## Quadratic field coefficient of paraelectric permittivity

### Premises and conventions

A uniform paraelectric film carries a static macroscopic field $E$ along its normal, and its polarization $P$ has a component along that normal alone. SI units are used, with $D=\varepsilon_0E+P$. Here $E$ is the field inside the film, and $P$ is the total polarization, ionic and electronic. Temperature and mechanical conditions are held fixed.

Inversion symmetry of the paraelectric phase makes the free-energy density $f$ even in $P$. The model keeps terms up to fourth order:

$$
f(P)=f(0)+\frac{P^2}{2\varepsilon_0\chi}+\frac{b}{4}P^4,\qquad \chi>0,\quad b>0 .
$$

The constant $\chi$ is the zero-field susceptibility, as the derivation below confirms, and $b$ measures the dielectric stiffening. At given $E$ the equilibrium polarization minimizes $f(P)-EP$. Setting the derivative with respect to $P$ to zero gives the equation of state

$$
E=\frac{P}{\varepsilon_0\chi}+bP^3 .
$$

Its slope is

$$
\frac{dE}{dP}=\frac{1}{\varepsilon_0\chi}+3bP^2>0 .
$$

The right-hand side of the equation of state therefore rises monotonically from $-\infty$ to $+\infty$, so each field has one polarization. The same slope is the second derivative of $f-EP$, so this stationary point is a minimum.

Two response functions must be distinguished. The differential susceptibility describes a small, slow change of field about a bias $E$, and the secant susceptibility is the ratio of the total polarization to the total field:

$$
\chi_d(E)=\frac{1}{\varepsilon_0}\frac{dP}{dE},\qquad
\chi_s(E)=\frac{P}{\varepsilon_0E}.
$$

The differential relative permittivity is

$$
\varepsilon_d=\frac{1}{\varepsilon_0}\frac{dD}{dE}=1+\chi_d .
$$

For a film of thickness $t$ between ideal metal plates, the voltage is $V=Et$ and the free charge per area is $D$. The small-signal capacitance per area is then $dD/dV=\varepsilon_0\varepsilon_d/t$. Thus $\chi_d$, rather than $\chi_s$, determines this capacitance.

### Reduction to one dimensionless equation

Define the scales

$$
P_0=\frac{1}{\sqrt{b\,\varepsilon_0\chi}},\qquad
E_0=\frac{P_0}{\varepsilon_0\chi}=\frac{1}{\sqrt{b(\varepsilon_0\chi)^3}},
$$

and the reduced variables $p=P/P_0$ and $x=E/E_0$. The linear term of the equation of state becomes $E_0p$. Since $bP_0^2=1/(\varepsilon_0\chi)$, the cubic term becomes $bP_0^3p^3=E_0p^3$. Division by $E_0$ leaves

$$
x=p+p^3 .
$$

Differentiation gives $dx/dp=1+3p^2$. Because $P_0/E_0=\varepsilon_0\chi$, the differential susceptibility is

$$
\frac{\chi_d}{\chi}=\frac{dp}{dx}=\frac{1}{1+3p^2}.
$$

At $E=0$ the polarization vanishes and $\chi_d=\chi$, which confirms the meaning of $\chi$. At any other field $\chi_d<\chi$.

The cubic equation can be solved explicitly. Put $p=(2/\sqrt3)\sinh\theta$. Then

$$
p+p^3=\frac{2}{3\sqrt3}\left(3\sinh\theta+4\sinh^3\theta\right)
=\frac{2}{3\sqrt3}\sinh3\theta ,
$$

by the triple-argument identity for the hyperbolic sine. Equating this to $x$ yields

$$
p=\frac{2}{\sqrt3}\sinh\theta,\qquad
\theta=\frac13\operatorname{arsinh}\left(\frac{3\sqrt3}{2}x\right),
$$

and therefore

$$
\frac{\chi_d}{\chi}=\frac{1}{1+4\sinh^2\theta}.
$$

This expression holds at every field within the fourth-order model. The low-field and high-field laws are its two limits.

### Low field: the quadratic coefficient

For small $x$, the equation $p=x-p^3$ gives $p=x+O(x^3)$, hence $p^2=x^2+O(x^4)$. Expansion of the reciprocal gives

$$
\frac{\chi_d}{\chi}=1-3p^2+O(p^4)=1-3x^2+O(x^4).
$$

The definition of $E_0$ gives $x^2=b(\varepsilon_0\chi)^3E^2$. Restoring the dimensional variables,

$$
\boxed{\;\chi_d(E)=\chi\left[1-3b(\varepsilon_0\chi)^3E^2\right]+O(E^4)\;}
$$

The quadratic coefficient of the permittivity follows from $\varepsilon_d=1+\chi_d$:

$$
\varepsilon_d(E)=\varepsilon_d(0)-A E^2+O(E^4),\qquad
A=3b\,\varepsilon_0^3\chi^4 .
$$

Three powers of $\chi$ come from the reduced field squared, and the fourth from the prefactor $\chi$.

The remainder can be bounded. Write $u=p^2$, so that $x^2=u(1+u)^2$. The difference between the full result and the quadratic expression is

$$
R=\frac{1}{1+3u}-1+3u(1+u)^2
=\frac{3u}{1+3u}\left[(1+u)^2(1+3u)-1\right].
$$

Multiplying out the bracket gives $5u+7u^2+3u^3$, so

$$
R=\frac{3u^2(5+7u+3u^2)}{1+3u}\ge0 .
$$

For $u\ge0$,

$$
5(1+3u)(1+u)^4\ge5(1+3u)(1+u)=5+20u+15u^2\ge5+7u+3u^2 .
$$

Since $x^4=u^2(1+u)^4$, it follows that

$$
0\le R\le15x^4 .
$$

The quadratic expression thus lies at or below the full result. It predicts a fractional decrease $3x^2$, and its excess over the true decrease is $R$. Relative to the predicted decrease, this excess is at most $15x^4/(3x^2)=5x^2$. The low-field condition is therefore $5x^2\ll1$, or

$$
5b(\varepsilon_0\chi)^3E^2\ll1 .
$$

### The secant response has a different coefficient

Dividing $x=p(1+p^2)$ by $p$ gives

$$
\frac{\chi_s}{\chi}=\frac{p}{x}=\frac{1}{1+p^2}=1-x^2+O(x^4).
$$

In dimensional form,

$$
\chi_s(E)=\chi\left[1-b(\varepsilon_0\chi)^3E^2\right]+O(E^4).
$$

The quadratic coefficient of the differential response is three times that of the secant response. The factor arises because $P$ contains a term proportional to $E^3$, whose derivative is three times its ratio to $E$.

This distinction matters when $b$ is extracted from capacitance data. If $A$ is the initial downward slope of $\varepsilon_d$ plotted against $E^2$, then

$$
b=\frac{A}{3\varepsilon_0^3\chi^4}.
$$

Using the secant formula for the same slope would give a value of $b$ three times too large.

### High field: the two-thirds law

For $E>0$, let $x\to\infty$ at fixed $\chi$ and $b$. Then $p\to\infty$ as well, because $x=p+p^3$ is monotonic and unbounded. Factoring out the cubic term gives

$$
x^{2/3}=p^2\left(1+\frac1{p^2}\right)^{2/3}.
$$

Multiplication by $3\,dp/dx=3/(1+3p^2)$ yields

$$
3x^{2/3}\frac{dp}{dx}
=\frac{(1+p^{-2})^{2/3}}{1+p^{-2}/3}\longrightarrow1 .
$$

Hence $\chi_d/\chi\sim1/(3x^{2/3})$, where $\sim$ means that the ratio of the two sides tends to one. To restore dimensions, use

$$
E_0^{2/3}=\frac{1}{b^{1/3}\varepsilon_0\chi}.
$$

The factors of $\chi$ cancel:

$$
\boxed{\;\chi_d(E)\sim\frac{1}{3\varepsilon_0b^{1/3}E^{2/3}}\;}
$$

For negative fields, $E$ is replaced by $|E|$, since $\chi_d$ is even in $E$.

The first correction follows by expanding the preceding ratio in $p^{-2}$. Its linear coefficient is $2/3-1/3=1/3$, and $p^{-2}=x^{-2/3}+O(x^{-4/3})$. Therefore

$$
3x^{2/3}\frac{\chi_d}{\chi}=1+\frac{1}{3x^{2/3}}+O(x^{-4/3}),
$$

and the high-field condition is $3(E/E_0)^{2/3}\gg1$.

### Between the limits

The differential susceptibility falls to half its zero-field value when $1+3p^2=2$, or $p=1/\sqrt3$. Substitution into $x=p+p^3$ gives

$$
E_{1/2}=\frac{4}{3\sqrt3}\,E_0 .
$$

At this field $x^2=16/27$, and the low-field expression gives $1-3x^2=-7/9$ instead of $1/2$. The quadratic law therefore cannot be extended to the half-value field.

How far in field does the quadratic law follow the full susceptibility? The plot shows $\chi_d/\chi$ against $x=E/E_0$ for the fourth-order model and for its quadratic expression; in these reduced variables no parameter remains to be fixed. The curves merge at low field, but the quadratic one drops increasingly below the full result and turns negative before the half-value field is reached.

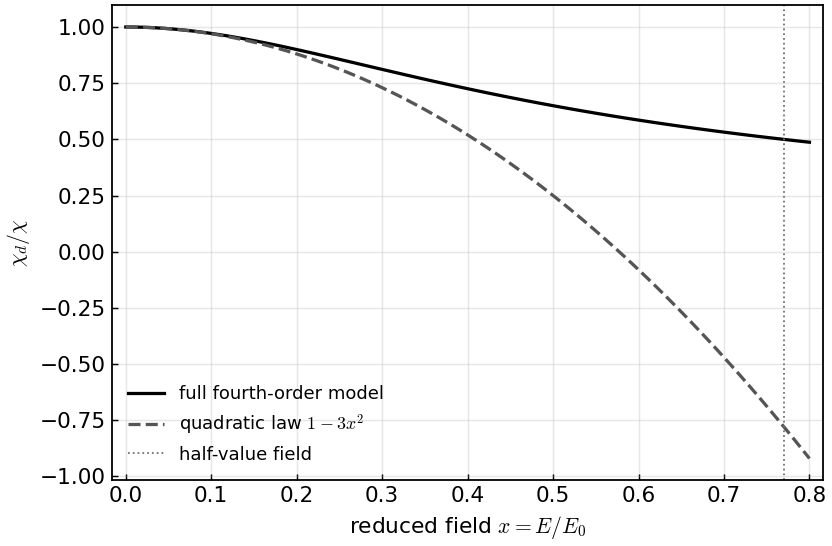

### What a sixth-order energy term changes

Add $cP^6/6$ to $f$, with $c>0$. The equation of state gains $cP^5$, and differentiation gives

$$
\chi_d=\frac{\chi}{1+3b\varepsilon_0\chi P^2+5c\varepsilon_0\chi P^4}.
$$

At low field $P=\varepsilon_0\chi E+O(E^3)$, so the new term enters $\chi_d$ at order $E^4$. The quadratic coefficient is unchanged.

At high field the fifth-order term dominates the equation of state, giving $P\sim(E/c)^{1/5}$. The differential susceptibility then obeys

$$
\chi_d\sim\frac{1}{5\varepsilon_0cP^4}\sim\frac{1}{5\varepsilon_0c^{1/5}E^{4/5}} .
$$

The two-thirds law thus rests on the fourth-order truncation, whereas the quadratic coefficient survives this extension.

### Numerical illustration: a SrTiO₃ model film

Consider a model SrTiO₃ film at 300 K with an internal field of 0.1 MV/cm. Its zero-field relative permittivity is set equal to the compiled room-temperature bulk value, 310 (Hong 2013). Hence $\chi=\varepsilon_d(0)-1=$ 309. The stiffening coefficient is an assumed parameter, $b=$ 8 × 10⁹ V m⁵ C⁻³. The results below are those of this model film.

The field scale is $E_0=$ 0.781 MV/cm, so the reduced field is $x=$ 0.128. The low-field expression predicts a fractional decrease of the susceptibility

$$
3b(\varepsilon_0\chi)^3E^2=3x^2,
$$

which equals 4.92 %. The quadratic permittivity coefficient is $A=$ 1519 cm²/MV², and the low-field permittivity is

$\varepsilon_d(0)-AE^2=$ 294.8.

For comparison, solving $x=p+p^3$ gives $p=$ 0.126, or $P=$ 0.0269 C/m². The full model then gives

$\varepsilon_d=1+\chi/(1+3p^2)=$ 296.0,

with a fractional decrease of the susceptibility of 4.55 %. The quadratic expression overstates the decrease by 7.51 % of its predicted value, below the derived bound $5x^2=$ 8.19 %.

The high-field expression evaluated at the same field would give $\chi_d=$ 406, which exceeds $\chi$ and contradicts $\chi_d\le\chi$. The half-value field of the model is $E_{1/2}=$ 0.601 MV/cm, above the applied field. At 0.1 MV/cm the model film therefore has a differential relative permittivity of 296.0, reduced from 310 at zero field.